# Couplings between excited states: pseudo-wavefunction and quadratic response

## Premises

**Student:** The derivative coupling between two real, normalised electronic states is $d_{mn}=\langle\Psi_m|\partial_\xi\Psi_n\rangle$, with $\xi$ a nuclear coordinate or another parameter. Time-dependent density functional theory gives me excitation energies and response vectors, but no $\Psi_m$. What am I supposed to differentiate?

**Lecturer:** The coupling has to be defined afresh, and we shall do it in two ways. One builds a pseudo-wavefunction from each response vector and differentiates that. The other reads the coupling from the rate at which a small vibration of $\xi$ transfers amplitude between two excitations. Both rest on four premises, and we set $\hbar=1$.

First, the ground state is a closed shell, the excitations are singlets, and the orbitals are expanded in a finite set of real orthonormal functions $\chi_p(\xi)$ that depend smoothly on $\xi$. We call the geometry of interest $\xi=0$ and take the $\chi_p(0)$ to be the ground-state orbitals there. Indices $i,j$ are occupied, $a,b$ virtual, and $p,q,r,s$ either. Differentiating the orthonormality condition gives

$$\tau_{pq}\equiv\langle\chi_p|\partial_\xi\chi_q\rangle=-\tau_{qp}.\tag{1}$$

**Student:** Atomic orbitals are not orthonormal. Haven't you just thrown away the overlap terms?

**Lecturer:** They are in $\tau$. Freeze the atomic-orbital coefficients of the ground-state orbitals and move the nuclei. The resulting functions $\tilde\chi_p$ have the overlap matrix $S=1+\xi(\sigma+\sigma^T)$ to first order, where $\sigma_{pq}=\langle\tilde\chi_p|\partial_\xi\tilde\chi_q\rangle$. The functions $\chi=\tilde\chi S^{-1/2}$ are orthonormal, and for them $\tau=\sigma-\tfrac12(\sigma+\sigma^T)=\tfrac12(\sigma-\sigma^T)$. So $\tau$ is the antisymmetric part of the one-sided overlap derivative. The symmetric part enters through the $\xi$ dependence of the integrals in the orthonormal basis.

Second, the energy $E(P,\xi)$ is a smooth real function of the Hermitian density matrix $P$ of one spin, and it is unchanged when $P$ is complex conjugated. The Kohn–Sham matrix and the kernel are

$$F_{pq}=\frac12\frac{\partial E}{\partial P_{qp}},\qquad K_{pq,rs}=\frac{\partial F_{pq}}{\partial P_{rs}}.\tag{2}$$

We make the adiabatic approximation: in time-dependent problems $F$ is this same function of the instantaneous $P$ and $\xi$. The ground state $P_0$ projects on the occupied orbitals and has $F_{ai}=0$.

Third, the real symmetric matrices

$$A_{ai,bj}=\delta_{ij}F_{ab}-\delta_{ab}F_{ji}+K_{ai,bj},\qquad B_{ai,bj}=K_{ai,jb}\tag{3}$$

describe a stable ground state, meaning that $A+B$ and $A-B$ are positive definite.

Fourth, the excitations are taken in the Tamm–Dancoff approximation,

$$AX_n=\omega_nX_n,\qquad X_m^TX_n=\delta_{mn},\tag{4}$$

with real vectors. The eigenvalues $\omega_m$ and $\omega_n$ are nondegenerate, and their gap is $\Omega=\omega_n-\omega_m$.

## How the orbitals enter

**Student:** Then I differentiate the integrals in $A$ and I am done.

**Lecturer:** You would miss the change of the orbitals from which $A$ is built. Write them as $\phi_q=\sum_p\chi_p(e^\kappa)_{pq}$, with $\kappa_{ai}=z_{ai}$ and $\kappa_{ia}=-z_{ai}^*$. We set the occupied–occupied and virtual–virtual blocks of $\kappa$ to zero, because such rotations leave $P$ unchanged and amount to a change of basis in (4).

To first order $P=P_0+[\kappa,P_0]$, so $\delta P_{ai}=z_{ai}$ and $\delta P_{ia}=z_{ai}^*$. The Kohn–Sham matrix in the rotated orbitals, $e^{-\kappa}Fe^\kappa$, changes through $\xi$, through the commutator $[F,\kappa]$ and through the kernel. The commutator contributes $\sum_bF_{ab}z_{bi}-\sum_jz_{aj}F_{ji}$ to the element $ai$, and the kernel contributes $\sum_{bj}(K_{ai,bj}z_{bj}+K_{ai,jb}z_{bj}^*)$. By (3), the virtual–occupied block, written as a vector, is

$$F_{\rm vo}=\xi f+Az+Bz^*,\tag{5}$$

where $f_{ai}=\partial_\xi F_{ai}$ at fixed $P$.

Next evaluate the definition of $A$ with the rotated orbitals and their density. Abbreviating a pair $ai$ by $k$, we have to first order

$$A(\xi,z)=A+\xi\bar A^\xi+\sum_k\left(z_kW_k+z_k^*W_k^T\right).\tag{6}$$

Here $\bar A^\xi$ is your derivative of the integrals, taken at $z=0$, and $W_k=\partial A/\partial z_k$ at fixed $z^*$. The $W_k$ are real by the second premise, and the coefficient of $z_k^*$ is $W_k^T$ because $A(\xi,z)$ is Hermitian. For our pair of states define two vectors by

$$L_k=X_m^TW_kX_n,\qquad L'_k=X_m^TW_k^TX_n.\tag{7}$$

## The pseudo-wavefunction coupling

**Lecturer:** Let $\Phi_i^a$ be the normalised singlet single excitation of the Kohn–Sham determinant. Define at each geometry

$$\Psi_n=\sum_{ai}(X_n)_{ai}\,\Phi_i^a.$$

**Student:** That isn't an eigenstate of the many-electron Hamiltonian.

**Lecturer:** The derivation does not need it to be. These functions are real, orthonormal and smooth in $\xi$, so they have a well-defined antisymmetric coupling, which we call $d^{\rm PW}_{mn}$. The product rule splits it into a derivative of the amplitudes and a derivative of the configurations.

The orbitals are those of the ground state at each geometry, so $F_{\rm vo}$ stays zero. With real $z=\xi z_0$, equation (5) gives the static relaxation

$$(A+B)z_0=-f.\tag{8}$$

Stability makes the solution unique and, by the implicit function theorem, makes the ground state smooth in $\xi$. From (6), the total derivative of the Tamm–Dancoff matrix is

$$A^\xi=\bar A^\xi+\sum_kz_{0k}\left(W_k+W_k^T\right).\tag{9}$$

Differentiate (4) and multiply from the left by $X_m^T$. The term with $\partial_\xi\omega_n$ drops out by orthogonality, leaving $X_m^TA^\xi X_n+\omega_mX_m^T\partial_\xi X_n=\omega_nX_m^T\partial_\xi X_n$. The amplitude part is therefore $X_m^TA^\xi X_n/\Omega$.

For the configurations, the derivative acts on one orbital at a time. Any part of $\partial_\xi\phi_q$ outside the basis is orthogonal to all our orbitals and contributes nothing. The rest acts as a one-electron operator with the antisymmetric matrix $\tau+\partial_\xi\kappa$. Its diagonal vanishes, and its occupied–virtual blocks change the excitation level, so they do not connect two single excitations. The remaining blocks move the particle or the hole, and the Slater–Condon rules give

$$T_{ai,bj}\equiv\langle\Phi_i^a|\partial_\xi\Phi_j^b\rangle=\delta_{ij}\tau_{ab}-\delta_{ab}\tau_{ji}.\tag{10}$$

Adding the two parts,

$$\boxed{d^{\rm PW}_{mn}=\frac{X_m^TA^\xi X_n}{\omega_n-\omega_m}+X_m^TTX_n}\tag{11}$$

with $X_m^TA^\xi X_n=X_m^T\bar A^\xi X_n+(L+L')\cdot z_0$.

**Student:** Does that change sign when I exchange the states?

**Lecturer:** It does. In the first term $A^\xi$ is symmetric and the denominator changes sign. In the second, the overlap term, $T$ is antisymmetric by (1).

## The quadratic-response coupling

**Student:** I still object that you invented a wavefunction. Can the coupling be had from the equation of motion of the density matrix?

**Lecturer:** Yes, once we know which dynamical quantity it measures. Take eigenstates of a many-electron Hamiltonian with $E_n-E_m=\Omega$, and prescribe a small vibration

$$\xi(t)=\eta\left(e^{i\Omega t}+e^{-i\Omega t}\right),\qquad -i\dot\xi=\eta\Omega\left(e^{i\Omega t}-e^{-i\Omega t}\right).$$

Expand the state in instantaneous eigenstates, with amplitudes $c_l$ from which the dynamical phases have been removed. If $c_n=1$ at the start and the other amplitudes vanish, the Schrödinger equation gives, to first order in $\eta$,

$$i\dot c_m=-i\dot\xi\,d_{mn}e^{-i\Omega t}=\eta\Omega\,d_{mn}+\text{an oscillating term}.\tag{12}$$

So $c_m$ grows linearly in time at a rate fixed by the coupling. In response theory the amplitudes of the normal modes of the density matrix take the place of the $c_l$. We define $d^{\rm QR}_{mn}$ by (12), applied to the growth of mode $m$ out of mode $n$. That growth is bilinear in $\eta$ and in the amplitude of mode $n$, so it is a quadratic response.

**Student:** The basis moves with the nuclei. Where is that in the equation of motion?

**Lecturer:** The time derivative of an orbital contains $\dot\xi\,\partial_\xi\chi_p$. Projecting the time-dependent Kohn–Sham equation on the basis therefore gives

$$i\dot P=[F-i\dot\xi\tau,\,P].\tag{13}$$

Consider first a reference solution, the ground state driven by the vibration, and write it as $e^{\kappa(t)}P_0e^{-\kappa(t)}$. In the frame of its orbitals, (13) keeps its commutator form, with the generator

$$G=e^{-\kappa}(F-i\dot\xi\tau)e^{\kappa}-ie^{-\kappa}\frac{d}{dt}e^{\kappa}.$$

To first order in $\eta$ this is $e^{-\kappa}Fe^\kappa-i\dot\xi\tau-i\dot\kappa$. The reference is the constant matrix $P_0$ in that frame, so $[G,P_0]=0$ and the virtual–occupied block of $G$ vanishes. With (5), and with $\tau_{\rm vo}$ the vector of the $\tau_{ai}$,

$$i\dot z=Az+Bz^*+\xi f-i\dot\xi\,\tau_{\rm vo}.\tag{14}$$

We take the periodic solution $z=\eta(z_+e^{i\Omega t}+z_-e^{-i\Omega t})$ with real $z_\pm$. Collecting the two exponentials gives

$$\begin{aligned}(A+\Omega)z_++Bz_-&=-f-\Omega\tau_{\rm vo},\\ Bz_++(A-\Omega)z_-&=-f+\Omega\tau_{\rm vo},\end{aligned}\tag{15}$$

and we require this system to be nonsingular. This is orbital relaxation at the frequency $\omega_n-\omega_m$.

**Student:** So far nothing is excited.

**Lecturer:** Now add a small deviation $\delta P$ to the reference. In the moving frame, idempotency leaves it the elements $\delta P_{ai}=X_{ai}$ and $\delta P_{ia}=X_{ai}^*$. Linearising in the deviation gives $i\,\delta\dot P=[G,\delta P]+[K\delta P,P_0]$, whose element $ai$ is

$$i\dot X_{ai}=\sum_bG_{ab}X_{bi}-\sum_jX_{aj}G_{ji}+\sum_{bj}\left(K_{ai,bj}X_{bj}+K_{ai,jb}X_{bj}^*\right).$$

The kernel here is that of the moving reference, in its own orbitals. The Tamm–Dancoff approximation deletes the term in $X^*$. Since $\dot\kappa$ has no occupied–occupied or virtual–virtual block, it does not appear in $G_{ab}$ or $G_{ji}$. The Kohn–Sham matrix and the kernel combine into (6), and the elements of $\tau$ combine into (10):

$$i\dot X=\left[A(\xi,z)-i\dot\xi\,T\right]X.\tag{16}$$

Insert $X=\sum_lc_le^{-i\omega_lt}X_l$, with mode $n$ initially present and its amplitude scaled to one. To first order, $i\dot c_m$ is $e^{-i\Omega t}$ times the element $mn$ of the perturbation in (16). Its constant part comes from the coefficient of $e^{i\Omega t}$ in that perturbation. This coefficient is $\eta$ in $\xi$, $\eta z_+$ in $z$, $\eta z_-$ in $z^*$ and $\eta\Omega$ in $-i\dot\xi$. Equating the constant part to $\eta\Omega\,d^{\rm QR}_{mn}$ gives

$$\boxed{d^{\rm QR}_{mn}=\frac{X_m^T\bar A^\xi X_n+L\cdot z_++L'\cdot z_-}{\omega_n-\omega_m}+X_m^TTX_n}\tag{17}$$

This is (11) with the static $z_0$ replaced by $z_+$ and $z_-$.

**Student:** Two objections. In (12) you expanded in instantaneous states, and here in fixed vectors. And you deleted the coupling to $X^*$ while keeping $B$ in (15).

**Lecturer:** The two expansions differ by a periodic transformation of order $\eta$. It adds a bounded term to $c_m$ and leaves the term linear in time unchanged.

The treatment of $B$ is part of our definition: the truncation acts on the excitation, while the reference obeys (13) in full. Because of that choice, (15) is solved at $\Omega=0$ by $z_+=z_-=z_0$. Deleting $B$ there too would give $-A^{-1}f$ in that limit, in place of the ground-state relaxation (8).

## The difference between the two

**Student:** The numerators agree at zero gap, but you divide them by the gap. That could leave anything.

**Lecturer:** Then we solve for the difference. Put $z_\pm=z_0+\delta_\pm$ and $g=z_0+\tau_{\rm vo}$, so that $g_{ai}=\langle\phi_a|\partial_\xi\phi_i\rangle$ for the ground-state orbitals. By (8), the $\delta_\pm$ obey (15) with the right-hand sides $-\Omega g$ and $+\Omega g$. The sum and the difference of those two equations are

$$\begin{aligned}(A+B)(\delta_++\delta_-)+\Omega(\delta_+-\delta_-)&=0,\\ (A-B)(\delta_+-\delta_-)+\Omega(\delta_++\delta_-)&=-2\Omega g.\end{aligned}$$

Write $\delta_++\delta_-=2\Omega^2Z$. The first equation gives $\delta_+-\delta_-=-2\Omega(A+B)Z$, and the second becomes

$$(N-\Omega^2)Z=g,\qquad N=(A-B)(A+B).\tag{18}$$

Thus $\delta_\pm=\Omega^2Z\mp\Omega(A+B)Z$. Subtracting (11) from (17) leaves $(L\cdot\delta_++L'\cdot\delta_-)/\Omega$, and the gap cancels from the denominator:

$$\Delta\equiv d^{\rm QR}_{mn}-d^{\rm PW}_{mn}=\Omega\,(L+L')\cdot Z-(L-L')\cdot(A+B)Z.\tag{19}$$

Exchanging $m$ and $n$ reverses $\Omega$, swaps $L$ with $L'$ and leaves $Z$ unchanged. Hence $\Delta$ changes sign, and the quadratic-response coupling is antisymmetric too.

**Student:** You have traded one denominator for another. What if $N-\Omega^2$ is singular?

**Lecturer:** The matrix $N$ is similar to $(A-B)^{1/2}(A+B)(A-B)^{1/2}$, which is positive definite, so its eigenvalues are positive numbers $\nu^2$. The same elimination without the driving terms shows that the $\nu$ are the free frequencies of (14). They are the linear-response excitation energies with $B$ retained.

When $|\Omega|$ reaches one of them, the vibration drives the reference resonantly, and $d^{\rm QR}_{mn}$ has a pole unless its residue vanishes. Equation (11) has no such pole. Nor has the coupling of two nondegenerate eigenstates of a smooth Hamiltonian, since those states are differentiable. The pole therefore comes from the approximations in (17).

For $|\Omega|$ below the smallest frequency $\nu_{\min}$, the system (18) is nonsingular. As the gap closes, $(A+B)Z$ tends to $(A-B)^{-1}g$, and

$$\Delta\to\Delta_0=-(L-L')\cdot(A-B)^{-1}g,\tag{20}$$

which is finite by stability.

## Around a conical intersection

**Student:** Then the two couplings can differ even at the crossing. Why should they give the same loop integral?

**Lecturer:** Because a bounded difference contributes nothing to a shrinking loop. Take two parameters, so that the coupling becomes a vector $\mathbf d_{mn}$ with one component for each. Suppose that $\omega_m$ and $\omega_n$ meet at a point, that they stay separated from the other eigenvalues, and that the ground state remains stable there. The two eigenvectors then span a plane that varies smoothly, and we choose a smooth real orthonormal basis $e_1,e_2$ in it. In that basis $A$ takes the form

$$\bar\omega\,\mathbb 1+\begin{pmatrix}-x&y\\ y&x\end{pmatrix},\qquad x=\frac\Omega2\cos\theta,\quad y=\frac\Omega2\sin\theta,$$

where $n$ is the upper state and $\bar\omega$ the mean of the two energies. The intersection lies at $x=y=0$. We call it conical when $\nabla x$ and $\nabla y$ are linearly independent there. The eigenvectors are

$$X_m=e_1\cos\frac\theta2-e_2\sin\frac\theta2,\qquad X_n=e_1\sin\frac\theta2+e_2\cos\frac\theta2.\tag{21}$$

Let $\Xi_1$ and $\Xi_2$ be the pseudo-wavefunctions built from $e_1$ and $e_2$. Differentiating (21), and using $\langle\Xi_2|\nabla\Xi_1\rangle=-\langle\Xi_1|\nabla\Xi_2\rangle$, gives

$$\mathbf d^{\rm PW}_{mn}=\tfrac12\nabla\theta+\langle\Xi_1|\nabla\Xi_2\rangle,\qquad \tfrac12\nabla\theta=\frac{\cos\theta\,\nabla y-\sin\theta\,\nabla x}{\Omega}.\tag{22}$$

The term containing $\Xi_1$ and $\Xi_2$ is smooth. The numerator of the last fraction cannot vanish, because the two gradients are independent. So the pseudo-wavefunction coupling diverges as $1/\Omega$.

Each component of $\Delta$ stays bounded, since $X_m$ and $X_n$ are unit vectors, $W_k$ and $g$ are smooth, and $\Omega$ falls below $\nu_{\min}$. Its limit is even independent of the direction of approach: $L_k-L'_k=X_m^T(W_k-W_k^T)X_n$, and this element of an antisymmetric matrix is unchanged by the rotation (21). The quadratic-response coupling therefore has the same divergence with the same coefficient.

Now go once round the intersection on a small loop of length $s$. The map from the parameters to $(x,y)$ is locally invertible, so $\theta$ changes by $\pm2\pi$, with the sign set by the orientation. Each bounded term contributes at most its bound times $s$. Hence

$$\boxed{\oint\mathbf d^{\rm PW}_{mn}\cdot d\boldsymbol\xi=\pm\pi+O(s),\qquad\oint\mathbf d^{\rm QR}_{mn}\cdot d\boldsymbol\xi=\pm\pi+O(s)}\tag{23}$$

with the same sign in both.

**Student:** After one circuit the vectors (21) have changed sign. Is the integrand even single-valued?

**Lecturer:** Both vectors change sign, and (11) and (17) are bilinear in them, so both couplings return to their starting values.

## A model of the excited Σ states of LiH

**Student:** Then show me this for the excited Σ states of LiH. A diatomic molecule has one internal coordinate, and $x=y=0$ is two conditions. You have no plane in which to draw a loop.

**Lecturer:** The bond length $R$ cannot supply a loop by itself, so we add an external parameter that preserves the axial symmetry. Take two valence electrons in three orthonormal σ functions. Function 1 is the hydrogen 1s orbital, function 2 is a lithium 2s–2p hybrid coupled to it, and function 3 is the orthogonal hybrid. The second parameter is an imposed mixing $\lambda$ of the hybrids. In this basis let

$$E=2\,\mathrm{tr}(hP)+UP_{11}^2,\qquad h=\begin{pmatrix}\epsilon_1&-\beta&0\\-\beta&0&\lambda\\0&\lambda&\epsilon_3\end{pmatrix},\qquad\beta=\beta_0e^{-(R-R_0)/\ell}.$$

All the constants are assumed, so the results belong to the model: $\epsilon_1$ = −5 eV, $\epsilon_3$ = 1.5 eV, $U$ = 3 eV, $\beta_0$ = 2 eV, $R_0$ = 1.6 Å and $\ell$ = 1 Å. For motion along $R$ we also assume $\tau_{12}=\tau_{13}$ = 0.1 Å⁻¹ and $\tau_{23}=0$ in this basis. The basis does not depend on $\lambda$.

By (2), $F$ is $h$ with $UP_{11}$ added to its first diagonal element. One occupied and two virtual orbitals give two excited ${}^1\Sigma^+$ states. Let $\gamma$ and $w_a$ be the coefficients of function 1 in the occupied and virtual orbitals. Then

$$A_{ab}=F_{ab}-\delta_{ab}F_{ii}+U|\gamma|^2w_a^*w_b,\qquad B_{ab}=U\gamma^2w_a^*w_b^*.$$

The rotation gives $\partial\gamma/\partial z_k=w_k$ and $\partial w_a^*/\partial z_k=-\gamma\delta_{ak}$, while $\gamma^*$ and $w_b$ do not depend on $z_k$ to first order. Thus $P_{11}$ changes at the rate $\gamma w_k$. Rotating the unperturbed $F$ does not alter its diagonal blocks to first order, because $F_{ai}=0$. Collecting terms,

$$(W_k)_{ab}=U\gamma\left[2w_kw_aw_b-\gamma^2(\delta_{ab}w_k+\delta_{ak}w_b)\right].$$

**Student:** And where is the intersection?

**Lecturer:** At $\lambda=0$ function 3 decouples. The occupied orbital is $(\cos\alpha,\sin\alpha,0)$, and the virtual orbitals are $(\sin\alpha,-\cos\alpha,0)$ and $(0,0,1)$. The excitations into these two define $e_1$ and $e_2$ at the crossing. If $D$ is the orbital energy gap within the block of functions 1 and 2, self-consistency requires

$$D=-\frac{\epsilon_1+U\cos^2\alpha}{\cos2\alpha},\qquad\beta=D\sin\alpha\cos\alpha.$$

The matrix $A$ is diagonal, with elements $D+U\sin^2\alpha\cos^2\alpha$ and $\epsilon_3+D\cos^2\alpha$. They are equal at $\alpha$ = 0.482 rad, which corresponds to $R_c$ = 1.650 Å and an excitation energy of 5.14 eV.

Reversing the sign of function 3 turns $\lambda$ into $-\lambda$, so $x$ is even in $\lambda$ and $y$ is odd. To first order, therefore, $x=x_R(R-R_c)$ and $y=y_\lambda\lambda$. Equation (9) gives $x_R$ = 0.865 eV/Å and $y_\lambda$ = −0.799. Neither vanishes, so the intersection is conical.

Approach it at $R=R_c$ from positive $\lambda$. Since $y_\lambda$ is negative, $\theta$ tends to $-\pi/2$, and (22) predicts that $\Omega$ times either coupling along $R$ tends to $x_R$. Equation (20) predicts that their difference tends to $\Delta_0$ = 0.0167 Å⁻¹. Solving for the self-consistent orbitals at each $\lambda$ and using (11), (18) and (19), with the signs of (21), gives these couplings along $R$:

| Quantity | $\lambda$ = 1 eV | $\lambda$ = 0.1 eV | $\lambda$ = 0.01 eV |
|---|---|---|---|
| $\Omega$ (eV) | 1.5944 | 0.1598 | 0.0160 |
| $\nu_{\min}$ (eV) | 4.43 | 5.05 | 5.11 |
| $X_m^TTX_n$ (Å⁻¹) | 0.0563 | 0.0472 | 0.0464 |
| $d^{\rm PW}_{mn}$ (Å⁻¹) | 0.6037 | 5.4624 | 54.1928 |
| $d^{\rm QR}_{mn}$ (Å⁻¹) | 0.6273 | 5.4799 | 54.2096 |
| $\Delta$ (Å⁻¹) | 0.0236 | 0.0175 | 0.0168 |
| $\Omega\,d^{\rm PW}_{mn}$ (eV/Å) | 0.9625 | 0.8729 | 0.8660 |
| $\Omega\,d^{\rm QR}_{mn}$ (eV/Å) | 1.0002 | 0.8757 | 0.8663 |

**Student:** The gap is below $\nu_{\min}$ in every column, so none of them sits on a pole. Between the last two columns the gap falls about tenfold and both couplings grow about tenfold. In the last column both products are within 1 per cent of $x_R$, and the difference is within 3 per cent of $\Delta_0$. That leaves the loop.

**Lecturer:** Take the ellipse $R-R_c=\rho_R\cos\varphi$, $\lambda=\rho_\lambda\sin\varphi$, with $\rho_R$ = 0.01 Å and $\rho_\lambda$ = 0.01 eV. With the linear forms of $x$ and $y$, the singular term of (22) contributes

$$\frac12\int_0^{2\pi}\frac{x_Ry_\lambda\,\rho_R\rho_\lambda\;d\varphi}{x_R^2\rho_R^2\cos^2\varphi+y_\lambda^2\rho_\lambda^2\sin^2\varphi},$$

which evaluates to -3.1416. This is $-\pi$, negative because $x_Ry_\lambda<0$, and by (23) it is the limit of the loop integrals of both couplings as the ellipse shrinks onto the intersection.

Compare the two couplings along $R$ with their difference $\Delta$, plotted against $\lambda$ at $R=R_c$ = 1.650 Å. As $\lambda$ falls, $d^{\rm PW}_{mn}$ and $d^{\rm QR}_{mn}$, which almost coincide on this scale, diverge together along $x_R/\Omega$, while $\Delta$ levels off at $\Delta_0$ = 0.0167 Å⁻¹. Only the shared divergence survives in the integral round a shrinking loop.

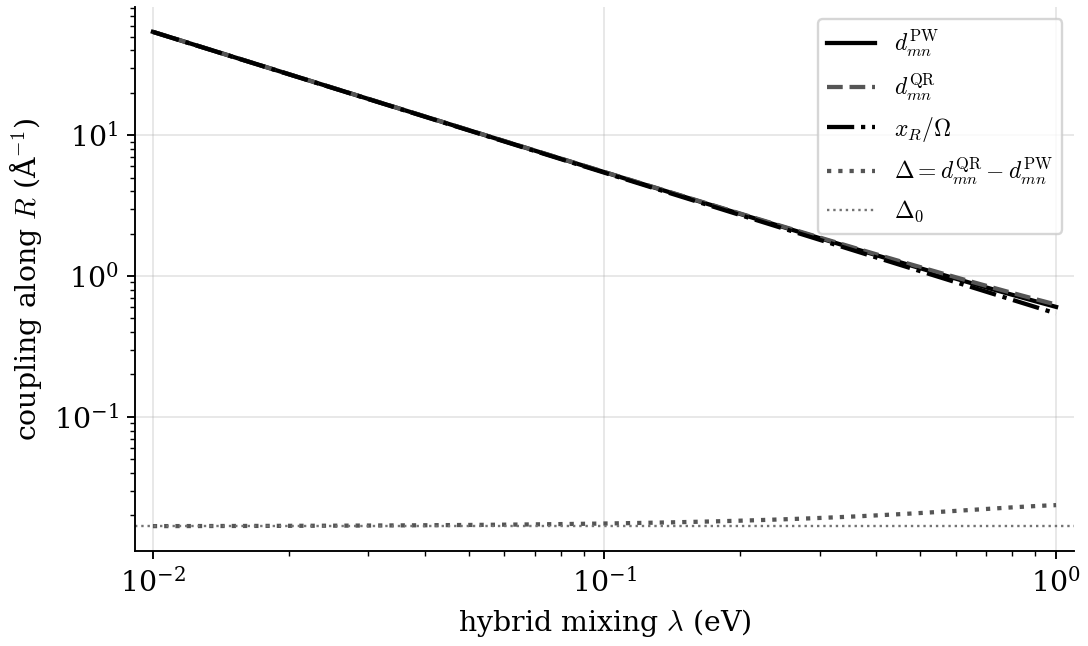

